# Heating a hydrogen layer at constant pressure

Let a layer of adsorbed hydrogen remain in equilibrium with H₂ gas at 1000 Pa while it is heated from 800 to 1200 K. The sites are independent, and each holds at most one atom. The gas enters through $\Delta\mu_H$, its chemical potential per atom relative to half the electronic energy of H₂, calculated from an ab initio potential curve with a rigid-rotor, harmonic molecule. An adsorbed atom has free energy $f$ on the same scale, without the entropy of choosing sites; here $f$ is a model parameter, held fixed during heating.

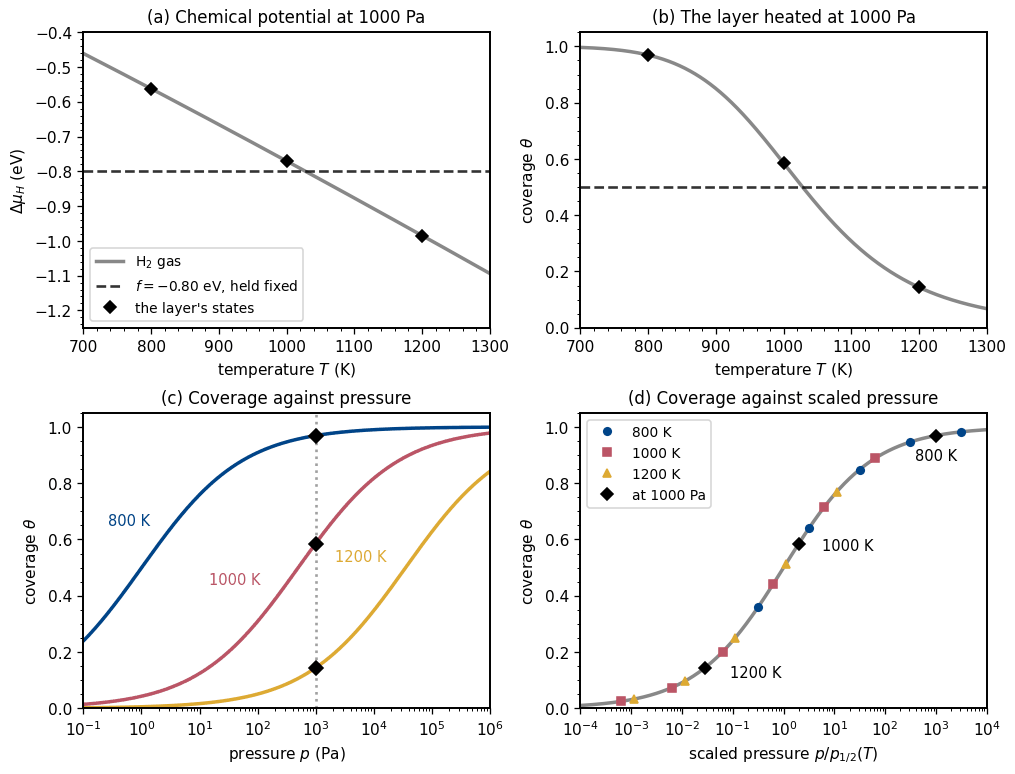

The black diamonds follow the layer. In (a) it descends past the dashed line, and the temperature of that crossing is where (b) shows half the sites empty. In (c) the layer stays on the dotted vertical while the isotherms move past it to the right. Panel (d) absorbs this movement into $p_{1/2}(T)$, the pressure for half coverage:

$$\ln\frac{p}{p_{1/2}}=\frac{2(\Delta\mu_H-f)}{kT},\qquad \theta=\frac{1}{1+\sqrt{p_{1/2}/p}}.$$

**For the coverage, heating at constant pressure is equivalent to pumping at constant temperature.** The 1200 K diamond in (d) lies near a scaled pressure of 0.03. At 1000 K, $p_{1/2}$ is about 500 Pa, so pumping to $0.03\times500\approx15$ Pa would leave the layer equally depleted. To check this in (c), go left from the lowest diamond to the 1000 K isotherm.

Now compare the layer's two strides in (d). The first 200 K covers more decades than the second, although the steps in $\Delta\mu_H$ are nearly equal: the growing $kT$ in the denominator compresses the later stride. Yet the second stride removes more hydrogen, because much of the first is spent on the nearly saturated shoulder.

If $f$ varied with temperature alone, the diamonds would slide along the curve in (d). If it varied with coverage, through interactions between the atoms, the curve itself would change.